# Appendix: Hydrogen budget of the precursor pulse of MeCpPtMe₃ on bare Pt

## Balance and bound

Let a metal precursor bring ligands of total composition $\mathrm{C}_c\mathrm{H}_h$ per metal atom. All amounts below are averages per metal atom that stays on the surface; molecules that leave intact are not counted. In the precursor pulse $m$ molecules of $\mathrm{CH_4}$ leave per metal atom, and no other carbon-bearing or metal-bearing product leaves. The bare surface supplies no carbon.

Let $x$ be the net number of hydrogen atoms gained per metal atom from outside the ligands. Hydrogen already adsorbed on the Pt counts as positive if it enters the methane or the residue, and ligand hydrogen that leaves as $\mathrm{H_2}$ counts as negative. The residue then holds

$$n_\mathrm{C}=c-m,\qquad n_\mathrm{H}=h+x-4\cdot m .$$

Neither number can be negative, so

$$m\le \min\!\left(c,\frac{h+x}{4}\right).$$

With no external hydrogen $x\le 0$, which gives the hydrogen budget bound

$$m\le \min\!\left(c,\frac{h}{4}\right).$$

It follows from atom counting and says nothing about whether a reaction path reaches the limit. If methane is the sole product and there is no external hydrogen, then $x=0$ and, for $m<c$, the residue has

$$r=\frac{\mathrm H}{\mathrm C}=\frac{h-4\cdot m}{c-m},\qquad \frac{dr}{dm}=-\frac{4c-h}{(c-m)^2}.$$

For $4c>h$ each released methane therefore makes the residue poorer in hydrogen.

In MeCpPtMe₃ the methylcyclopentadienyl ligand is $\mathrm{C_6H_7}$ and the three methyl groups are $\mathrm{C_3H_9}$ together. Hence $c=$ 9, $h=$ 16, and the bound is $m\le$ 4, set by hydrogen. 

## The inverse problem

A reactor whose reacting surface is bare Pt receives one saturating pulse of MeCpPtMe₃ and is purged. A mass spectrometer counts the methane released in this pulse. An oxygen pulse then burns the residue, and the spectrometer counts the $\mathrm{CO_2}$ and $\mathrm{H_2O}$. A quartz crystal microbalance coated with the same Pt gives the mass gain per area after the purge and before the oxygen.

The readings below are made for this exercise and rounded as data are. Their errors are taken as independent, with the standard errors stated.

| Reading | Symbol | Value | Standard error |
|---|---|---|---|
| $\mathrm{CH_4}$ molecules, precursor pulse | $A$ | 8.61 × 10¹⁶ | 1.8 × 10¹⁵ |
| $\mathrm{CO_2}$ molecules, oxygen pulse | $B$ | 2.10 × 10¹⁷ | 3.6 × 10¹⁵ |
| $\mathrm{H_2O}$ molecules, oxygen pulse | $W$ | 9.33 × 10¹⁶ | 3.0 × 10¹⁵ |
| Mass gain per area, kg/m² | $G$ | 1.01 × 10⁻⁶ | 2 × 10⁻⁸ |

Wanted are the methane release $m$, the net hydrogen gain $x$, the areal density $N$ of adsorbed Pt atoms, and the effective reacting area $S$ seen by the spectrometer. The model takes the layer as uniform over $S$ and the combustion as complete, with all its carbon and hydrogen counted as $\mathrm{CO_2}$ and $\mathrm{H_2O}$:

$$A=SNm,\qquad B=SN(c-m),\qquad W=\tfrac12 SN(h+x-4\cdot m).$$

## Direct inversion

The sum $T=A+B$ equals $cSN$, because every ligand carbon ends up either in methane or in carbon dioxide. Dividing by it removes the unknown product $SN$:

$$m=\frac{cA}{T},\qquad x=\frac{c(4\cdot A+2\cdot W)}{T}-h=\frac yT,$$

$$y=(4c-h)A-hB+2cW .$$

A common factor in all three gas readings cancels from $m$ and $x$. These two parameters thus need the relative sensitivities of the spectrometer, but neither its absolute sensitivity nor the area.

The partial derivatives are

$$\frac{\partial m}{\partial A}=\frac{c-m}{T},\qquad \frac{\partial m}{\partial B}=-\frac mT,$$

$$\frac{\partial x}{\partial A}=\frac{4c-h-x}{T},\qquad \frac{\partial x}{\partial B}=-\frac{h+x}{T},\qquad \frac{\partial x}{\partial W}=\frac{2c}{T}.$$

To first order in the errors, independent readings give

$$\sigma_m^2=\frac{(c-m)^2\sigma_A^2+m^2\sigma_B^2}{T^2},$$

$$\sigma_x^2=\frac{(4c-h-x)^2\sigma_A^2+(h+x)^2\sigma_B^2+4c^2\sigma_W^2}{T^2}.$$

The readings yield $m=$ 2.62 ± 0.05 and $x=$ 0.14 ± 0.29. The net hydrogen gain lies within one standard error of zero, so the data are compatible with a closed budget. They do not prove one, since a gain of external hydrogen and an equal loss as $\mathrm{H_2}$ would also give $x=0$.

## Adjustment to a closed budget

Now take as a further premise that there is no external hydrogen and that methane is the sole product. Then $x=0$, and the true amounts obey the linear condition $y=0$. The three gas readings depend on two unknowns, $SN$ and $m$, and the surplus reading can sharpen $m$.

Weighted least squares seeks adjusted amounts $\hat A,\hat B,\hat W$ that minimise

$$\chi^2=\frac{(\hat A-A)^2}{\sigma_A^2}+\frac{(\hat B-B)^2}{\sigma_B^2}+\frac{(\hat W-W)^2}{\sigma_W^2}$$

under the condition $(4c-h)\hat A-h\hat B+2c\hat W=0$. With a Lagrange multiplier $\lambda$, the stationary point is

$$\hat A=A-\lambda(4c-h)\sigma_A^2,\qquad \hat B=B+\lambda h\sigma_B^2,\qquad \hat W=W-2\lambda c\,\sigma_W^2 .$$

Inserting these into the condition gives

$$\lambda=\frac yD,\qquad D=(4c-h)^2\sigma_A^2+h^2\sigma_B^2+4c^2\sigma_W^2 .$$

Here $D$ is the variance of $y$, and the minimum is $\chi^2=y^2/D=$ 0.23 for one degree of freedom. The adjusted methane release is

$$\hat m=\frac{c\hat A}{\hat T},\qquad \hat T=\hat A+\hat B .$$

For the errors, let $f$ be any smooth function of $\hat A$ and $\hat B$, with partial derivatives $f_A$ and $f_B$. Small errors in the readings change it by

$$\delta f=f_A\,\delta A+f_B\,\delta B-\frac qD\,\delta y,\qquad q=f_A(4c-h)\sigma_A^2-f_Bh\sigma_B^2 .$$

The covariance of $f_A\delta A+f_B\delta B$ with $\delta y$ is $q$. The cross term therefore contributes $-2q^2/D$ to the variance and the last term contributes $+q^2/D$, so that

$$\sigma_f^2=f_A^2\sigma_A^2+f_B^2\sigma_B^2-\frac{q^2}{D}.$$

The subtracted term is the gain from the hydrogen balance. For $f=\hat m$ one inserts $f_A=(c-\hat m)/\hat T$ and $f_B=-\hat m/\hat T$. The result is $\hat m=$ 2.599 ± 0.034.

This standard error is smaller than that of the direct inversion. The distance from the bound $m=h/4$ is 42 standard errors. The mean also lies more than five standard errors from both 2 and 3. Within the model and these errors, the layer is thus not described by one integer number of released methanes shared by all Pt atoms.

The residue follows from the closed balance, with its error carried through the derivative given above:

$$\hat r=\frac{h-4\hat m}{c-\hat m},\qquad \sigma_r=\frac{4c-h}{(c-\hat m)^2}\,\sigma_{\hat m}.$$

The value is H/C = 0.875 ± 0.016. Per Pt atom the residue retains 6.40 carbon and 5.60 hydrogen atoms.

## Areal density and effective area

Let $M$ be the mass of one precursor molecule and $\mu$ that of one methane molecule. The atomic masses used are 195.084 amu for Pt, 12.011 amu for C and 1.008 amu for H. In a closed budget each adsorbed Pt atom adds the mass $M-\hat m\mu$, hence

$$N=\frac{G}{M-\hat m\mu},\qquad \left(\frac{\sigma_N}{N}\right)^2=\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{\mu\,\sigma_{\hat m}}{M-\hat m\mu}\right)^2 .$$

The two terms add in this way because the microbalance and gas readings have independent errors. The density is $N=$ 2.19 ± 0.044 Pt atoms per nm². The relative error from the mass reading is 2.0 %, and that from the methane release is 0.19 %.

The area follows from $\hat T=cSN$:

$$S=\frac{\hat T(M-\hat m\mu)}{cG}=\frac ZG,\qquad Z=\frac Mc(\hat A+\hat B)-\mu\hat A .$$

The quantity $Z$ is the total mass gained on the area $S$. Writing it through $\hat A$ and $\hat B$ accounts for the correlation between $\hat T$ and $\hat m$. The variance formula for $f$ applies with $f_A=M/c-\mu$ and $f_B=M/c$, and

$$\left(\frac{\sigma_S}{S}\right)^2=\left(\frac{\sigma_Z}{Z}\right)^2+\left(\frac{\sigma_G}{G}\right)^2 .$$

This gives $S=$ 151 ± 3.5 cm². A common factor in the three gas readings, which left $m$ and $x$ unchanged, enters $S$ in full. If the absolute sensitivity has an independent error, its relative variance has to be added to that of $S$.

## A systematic error: unburned residue

Suppose that the true budget is closed, but a fraction $\varphi$ of the residue stays unburned with unchanged composition. The counted $\mathrm{CO_2}$ and $\mathrm{H_2O}$ both shrink by the factor $1-\varphi$. The direct inversion then returns the apparent values

$$m_\mathrm{app}=\frac{cm}{c-\varphi(c-m)},\qquad x_\mathrm{app}=\frac{\varphi\,m(4c-h)}{c-\varphi(c-m)} .$$

For $4c>h$ and $m>0$, incomplete combustion therefore imitates a supply of external hydrogen. The cause is that methane has a larger H/C ratio than the ligands as a whole, so a loss of residue from the count raises the apparent ratio of the total.

Setting $x_\mathrm{app}=\sigma_x$ gives the unburned fraction that shifts $x$ by one standard error:

$$\varphi_1=\frac{c\,\sigma_x}{m(4c-h)+\sigma_x(c-m)} .$$

With $m=\hat m$ this is 4.9 %. The same fraction raises the directly inferred methane release by 0.09, which exceeds its random standard error of 0.05. A value of $x$ compatible with zero thus does not by itself exclude a bias in $m$ larger than the random error, and the stated errors rest on the premise of complete combustion.

The shift of each directly inferred parameter, divided by its random standard error, is plotted against the unburned fraction $\varphi$, with the true release held at $m=\hat m=$ 2.599 and the standard errors at $\sigma_m=$ 0.05 and $\sigma_x=$ 0.29. For every $\varphi>0$ shown, the curve for $m$ lies above that for $x$, and it has already passed one standard error when $x$ reaches this level at $\varphi_1$.

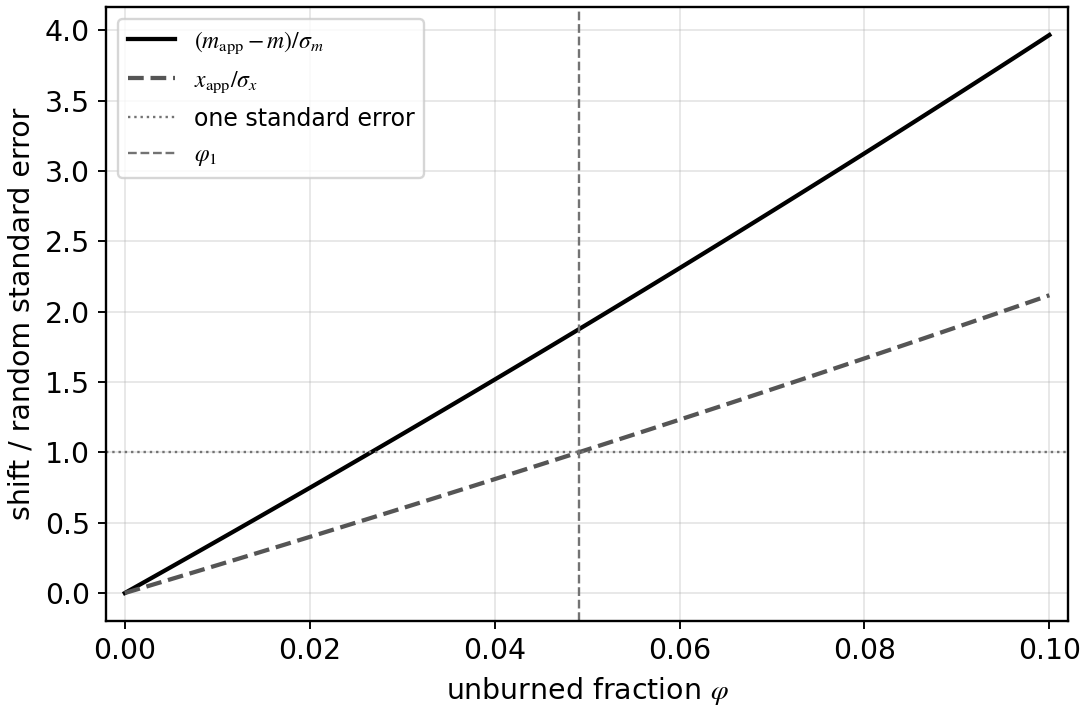

## Inferred parameters

| Parameter | Value | Standard error | Premise on hydrogen |
|---|---|---|---|
| $x$, net H gained per Pt | 0.14 | 0.29 | none |
| $\hat m$, $\mathrm{CH_4}$ per Pt | 2.599 | 0.034 | closed budget |
| $\hat r$, H/C of the residue | 0.875 | 0.016 | closed budget |
| $N$, Pt per nm² | 2.19 | 0.044 | closed budget |
| $S$, cm² | 151 | 3.5 | closed budget |

The inferred release satisfies $\hat m<h/4$. The ligands thus contain enough hydrogen for all the methane counted, and the methane count by itself requires no external source.